# Uniform-gas and gradient conditions on Minnesota local exchange

The M06-L form of exchange is a power series in a kinetic-energy variable $w$ plus a rational function of the VS98 type. Two conditions from the slowly varying electron gas become two linear equations for its coefficients. Both equations concern the neighbourhood of $w=0$. At the midpoint of the stretched two-pair dimer treated below, $w$ tends to $-1$ as the separation grows, and the weights of $a_2,\ldots,a_m$, which are absent from both equations, tend to $\pm1$.

## Premises and conventions

Hartree atomic units are used in the formulas. The system is closed-shell with real spatial orbitals $\phi_k$, each doubly occupied, so that

$$n=2\sum_k\phi_k^2,\qquad \tau=\sum_k|\nabla\phi_k|^2 .$$

Here $\tau$ is the positive kinetic-energy density, with its factor $1/2$ included and both spins summed. The uniform-gas value at the same density and the reduced derivatives are

$$\tau_{\rm unif}=\tfrac{3}{10}(3\pi^2)^{2/3}n^{5/3},\qquad
p=\frac{|\nabla n|^2}{4(3\pi^2)^{2/3}n^{8/3}},\qquad
q=\frac{\nabla^2 n}{4(3\pi^2)^{2/3}n^{5/3}} .$$

The exchange energy has the form

$$E_x=\int n\,\varepsilon_x^{\rm unif}(n)\,F\,d^3r,\qquad \varepsilon_x^{\rm unif}=-\tfrac34\left(\tfrac{3n}{\pi}\right)^{1/3},$$

$$F=F_{\rm PBE}(p)\sum_{i=0}^{m}a_iw^i+h(x^2,z),\qquad F_{\rm PBE}=1+\kappa_P-\frac{\kappa_P}{1+\mu_Pp/\kappa_P}.$$

M06-L takes $m=11$. The coefficients are kept free here. The second part is

$$h=\frac{d_0}{\gamma}+\frac{d_1x^2+d_2z}{\gamma^2}+\frac{d_3x^4+d_4x^2z+d_5z^2}{\gamma^3},\qquad \gamma=1+\eta(x^2+z).$$

Its arguments are defined per spin, with $n_\sigma=n/2$ and $\tau_\sigma=\tau/2$:

$$x^2=\frac{|\nabla n_\sigma|^2}{n_\sigma^{8/3}},\qquad z=\frac{2\tau_\sigma}{n_\sigma^{5/3}}-\tfrac35K,\qquad K=(6\pi^2)^{2/3}.$$

Since $\tau\ge0$, $z\ge-\frac35K$. The premise $0<\eta K<\frac53$ therefore keeps $\gamma$ positive.

## The variable $w$ and its range

Define $r=\tau/\tau_{\rm unif}$, $t=1/r$ and $w=(t-1)/(t+1)$. Multiplying numerator and denominator by $r$ gives

$$w=\frac{1-r}{1+r}.$$

To express $r$ through the iso-orbital indicator, let $\tau_W=|\nabla n|^2/(8n)$ and $\alpha=(\tau-\tau_W)/\tau_{\rm unif}$. Inserting the definition of $p$,

$$\frac{\tau_W}{\tau_{\rm unif}}=\frac{4p/8}{3/10}=\frac{5p}{3},\qquad r=\alpha+\frac{5p}{3},\qquad
w=\frac{1-\alpha-5p/3}{1+\alpha+5p/3}.$$

The gradient of the density is $\nabla n=4\sum_k\phi_k\nabla\phi_k$. The Cauchy–Schwarz inequality gives

$$|\nabla n|^2\le16\sum_k\phi_k^2\sum_k|\nabla\phi_k|^2=8n\tau ,$$

so $\tau\ge\tau_W$ and $\alpha\ge0$. Hence $r\ge0$. Because $dw/dr=-2/(1+r)^2<0$, $w$ falls monotonically from $1$ at $r=0$ towards $-1$ as $r\to\infty$. Its range is $-1<w\le1$, where the value at $r=0$ is taken from the formula in $r$.

The variables of $h$ follow from $n_\sigma=n/2$:

$$x^2=2^{2/3}\frac{|\nabla n|^2}{n^{8/3}}=4Kp,\qquad z=\tfrac35K(r-1).$$

## The uniform limit

In the uniform gas $p=0$ and $r=1$. Then $w=0$, $x^2=z=0$, $\gamma=1$ and $F_{\rm PBE}=1$, which leaves

$$F=a_0+d_0 .$$

The uniform-gas exchange energy is recovered if and only if

$$\boxed{a_0+d_0=1.}$$

## The kinetic-energy density at second order

The gradient condition requires $r$ to second order in gradients. Let the orbitals be eigenfunctions of $-\frac12\nabla^2+v$ with energies $\epsilon_k$, occupied up to the chemical potential $\mu$. Let $v$ be smooth, periodic and slowly varying, with $u=\mu-v>0$ everywhere. Define $C(\mathbf r;b)=\sum_k\phi_k^2e^{-b\epsilon_k}$, summed over all orbitals. The Wigner–Kirkwood expansion to second order in gradients is

$$C=\frac{e^{-bv}}{(2\pi b)^{3/2}}\left[1+\frac{b^2}{12}\nabla^2u+\frac{b^3}{24}|\nabla u|^2\right].$$

The occupied sums are inverse Laplace transforms from $b$ to $\mu$. The gradient expansion is defined by transforming term by term. For the density,

$$n=2\,\mathcal L^{-1}\!\left[\frac{C}{b}\right],\qquad \mathcal L^{-1}\!\left[e^{-bv}b^{-s-1}\right]=\frac{u^s}{\Gamma(s+1)} .$$

For $s=-3/2$ the transform is the $u$-derivative of the one for $s=-1/2$, which agrees with the same formula at $u>0$. The three terms of $C$ have $s=3/2,\,-1/2,\,-3/2$. With $A=2\sqrt2/(3\pi^2)$,

$$n=A\left[u^{3/2}+\frac{\nabla^2u}{16\,u^{1/2}}-\frac{|\nabla u|^2}{64\,u^{3/2}}\right].$$

Next consider $\tau_L=-\sum_k\phi_k\nabla^2\phi_k$ over the occupied orbitals. The eigenvalue equation gives $-\frac12\phi_k\nabla^2\phi_k=(\epsilon_k-v)\phi_k^2$, hence

$$\tau_L=2\,\mathcal L^{-1}\!\left[\frac1b\left(-\frac{\partial}{\partial b}-v\right)C\right].$$

Acting on $e^{-bv}b^{-s}$, the bracketed operator produces $s\,e^{-bv}b^{-s-1}$. After division by $b$, the transform is $s\,u^{s+1}/\Gamma(s+2)$. Each term $u^s$ of $n$ therefore becomes $\frac{s}{s+1}u^{s+1}$ in $\tau_L$:

$$\tau_L=A\left[\tfrac35u^{5/2}-\tfrac1{16}u^{1/2}\nabla^2u-\frac{3|\nabla u|^2}{64\,u^{1/2}}\right].$$

The identity $|\nabla\phi|^2=-\phi\nabla^2\phi+\frac12\nabla^2\phi^2$, summed over occupied orbitals, gives $\tau=\tau_L+\frac14\nabla^2n$. To second order,

$$\nabla^2n=A\left[\tfrac32u^{1/2}\nabla^2u+\frac{3|\nabla u|^2}{4\,u^{1/2}}\right],$$

and therefore

$$\tau=A\left[\tfrac35u^{5/2}+\tfrac5{16}u^{1/2}\nabla^2u+\frac{9|\nabla u|^2}{64\,u^{1/2}}\right].$$

The reference value must be evaluated at the same density, including its second-order part. Since $(3\pi^2A)^{2/3}=2$,

$$\tau_{\rm unif}=\tfrac35A\left(\frac nA\right)^{5/3}=A\left[\tfrac35u^{5/2}+\tfrac1{16}u^{1/2}\nabla^2u-\frac{|\nabla u|^2}{64\,u^{1/2}}\right].$$

The difference is

$$\tau-\tau_{\rm unif}=A\left[\tfrac14u^{1/2}\nabla^2u+\frac{5|\nabla u|^2}{32\,u^{1/2}}\right].$$

At this order $|\nabla n|^2/n=\frac94A|\nabla u|^2/u^{1/2}$. The term $\nabla^2n/6$ accounts for all of the $\nabla^2u$ part and for $\frac18$ of the $\frac5{32}$ multiplying $A|\nabla u|^2/u^{1/2}$. The remaining $\frac1{32}$ equals $|\nabla n|^2/(72n)$. Thus

$$\tau=\tau_{\rm unif}+\frac{|\nabla n|^2}{72n}+\frac{\nabla^2n}{6},\qquad
r=1+\frac{5p}{27}+\frac{20q}{9}.$$

## The gradient coefficient

For $r=1+\delta$, $w=-\delta/(2+\delta)=-\delta/2$ to first order in $\delta$. Hence

$$w=-\frac{5p}{54}-\frac{10q}{9}$$

to second order in gradients. The Laplacian term is not small compared with the gradient term in this counting, so it must be integrated with the weight $n\varepsilon_x^{\rm unif}\propto n^{4/3}$. For a positive periodic density the boundary terms cancel over a cell, and

$$\int n^{-1/3}\nabla^2n\,d^3r=\frac13\int n^{-4/3}|\nabla n|^2\,d^3r .$$

Multiplication by $1/[4(3\pi^2)^{2/3}]$ turns this into

$$\int n^{4/3}q\,d^3r=\frac13\int n^{4/3}p\,d^3r .$$

Under this integral $q$ may be replaced by $p/3$. Writing $\simeq$ for equality after integration,

$$w\simeq-\left(\frac5{54}+\frac{10}{27}\right)p=-\frac{25}{54}p,\qquad
z\simeq\frac35K\left(\frac5{27}+\frac{20}{27}\right)p=\frac59Kp .$$

The series part is expanded with $F_{\rm PBE}=1+\mu_Pp$. Powers $w^i$ with $i\ge2$ are of fourth or higher order in gradients, as is the product $pw$. Therefore

$$F_{\rm PBE}\sum_i a_iw^i\simeq a_0+\left(a_0\mu_P-\frac{25}{54}a_1\right)p .$$

In $h$, the terms with $d_3,d_4,d_5$ are of fourth order. The rest gives

$$h=d_0-\eta d_0(x^2+z)+d_1x^2+d_2z .$$

Substituting $x^2=4Kp$ and $z\simeq\frac59Kp$, the complete gradient coefficient is

$$\boxed{G=a_0\mu_P-\frac{25}{54}a_1+K\left(4d_1+\frac59d_2-\frac{41}{9}\eta d_0\right).}$$

The second-order gradient expansion of the exchange energy has the known coefficient $10/81$ multiplying $p$. For a nonuniform density $\int n^{4/3}p\,d^3r>0$, so agreement at this order requires

$$a_0+d_0=1,\qquad G=\frac{10}{81}.$$

For fixed $\mu_P$ and $\eta$, both equations are linear in the coefficients. Given $a_0,d_1,d_2$, they fix $d_0=1-a_0$ and

$$a_1=\frac{54}{25}\left[a_0\mu_P+K\left(4d_1+\frac59d_2-\frac{41}{9}\eta d_0\right)-\frac{10}{81}\right].$$

The coefficients $a_2,\ldots,a_m$ do not appear. Changing them by $\delta a_i$ preserves both conditions but changes the local factor by

$$\delta F=F_{\rm PBE}(p)\sum_{i=2}^m\delta a_i\,w^i .$$

## The midpoint of a stretched dimer

A model of Be$_2$ keeps two valence pairs and omits the cores. Each atom contributes a nodeless orbital $\phi_{A,B}=\sqrt{\zeta^3/\pi}\,e^{-\zeta r_{A,B}}$, and the nuclei are a distance $R$ apart. With $y=\zeta R$, the overlap in prolate spheroidal coordinates is

$$S=\frac{y^3}{4}\int_1^\infty e^{-y\xi}\left(2\xi^2-\frac23\right)d\xi=e^{-y}\left(1+y+\frac{y^2}{3}\right).$$

The two doubly occupied orthonormal orbitals are

$$\phi_\pm=\frac{\phi_A\pm\phi_B}{\sqrt{2(1\pm S)}} .$$

At the midpoint $\phi_A=\phi_B=\phi_0$, with $\phi_0^2=(\zeta^3/\pi)e^{-y}$. The gradients of $\phi_A$ and $\phi_B$ are opposite, each of magnitude $\zeta\phi_0$. Thus $\phi_-$ and $\nabla\phi_+$ vanish there, and

$$n=2\phi_+^2=\frac{4\phi_0^2}{1+S},\qquad \tau=|\nabla\phi_-|^2=\frac{2\zeta^2\phi_0^2}{1-S}.$$

The density comes from the even orbital and the kinetic-energy density from the odd one. Reflection and axial symmetry give $\nabla n=0$, so $p=0$ and $r=\alpha$. Division by $\tau_{\rm unif}$ yields

$$r=\frac{5}{3(12\pi)^{2/3}}\,e^{2y/3}\,\frac{(1+S)^{5/3}}{1-S}.$$

As $y\to\infty$, $S\to0$ and $r\to\infty$. Consequently $w\to-1$, with the leading behaviour

$$1+w=\frac2{1+r}\to\frac65(12\pi)^{2/3}e^{-2y/3}.$$

In the same limit $z\to\infty$ at $x=0$. The three parts of $h$ then decay at least as fast as $1/z$, so

$$F\to\sum_{i=0}^m(-1)^ia_i .$$

This alternating sum is not determined by the two conditions at $w=0$.

## Numerical illustration

Take $R=5$ Å and an assumed decay constant $\zeta=1.5$ Å$^{-1}$. The formulas for the model dimer give:

| Quantity at the midpoint | Value |
|---|---|
| Overlap $S$ | 0.0151 |
| Density $n$ in Å$^{-3}$ | 0.00234 |
| $r=\alpha$ | 22.9 |
| $w$ | −0.916 |

Two model functionals share the PBE parameter $\mu_P=0.21951$ and the assumed coefficients $a_0=0.4$, $d_1=0.002$, $d_2=-0.002$ and $\eta=0.002$, with $d_3=d_4=d_5=0$. The uniform condition gives $d_0=0.600$, and the gradient condition gives $a_1=-0.0303$. Functional I has no higher terms in its series. Functional II adds the assumed coefficients $a_2=0.5$ and $a_3=-0.5$. Both satisfy $a_0+d_0=1$ and $G=10/81$.

At the midpoint $F_{\rm PBE}=1$ and $z=200$, which gives $h=0.225$. The local factors are

$$F_{\rm I}=a_0+a_1w+h=0.653,\qquad
F_{\rm II}=F_{\rm I}+a_2w^2+a_3w^3=1.46.$$

The second factor is more than twice the first, although the two functionals have the same uniform limit and the same second-order gradient coefficient. In this model, the exchange energy density assigned to the midpoint is therefore controlled by coefficients that neither condition fixes.

The plot below shows $F_{\rm I}$ and $F_{\rm II}$ as functions of $w$ at $p=0$, with the coefficients given above; the vertical line marks the dimer midpoint at $R=5$ Å. The curves touch at $w=0$, where both equal 1, and lie far apart at the midpoint value $w=-0.916$.

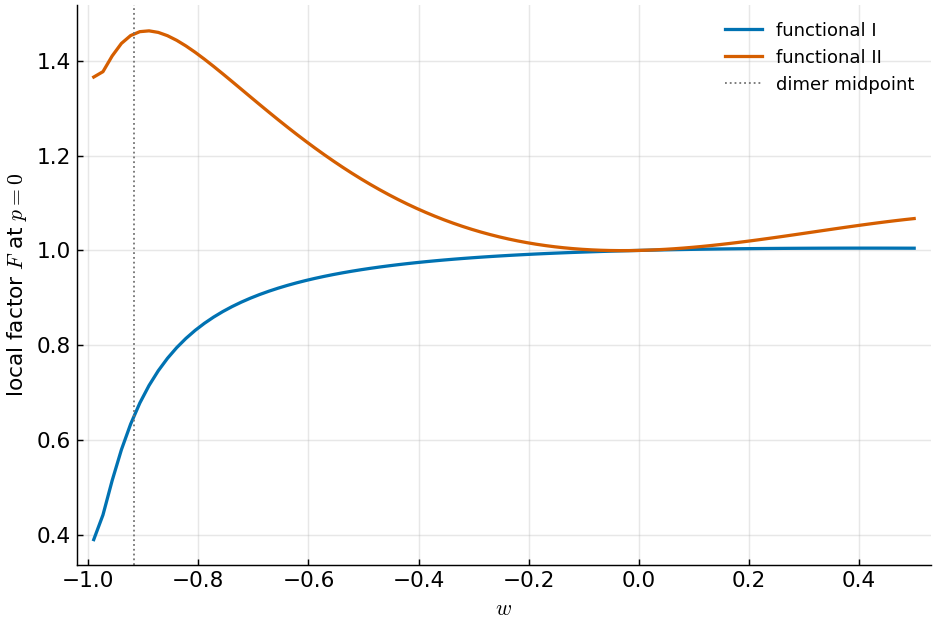

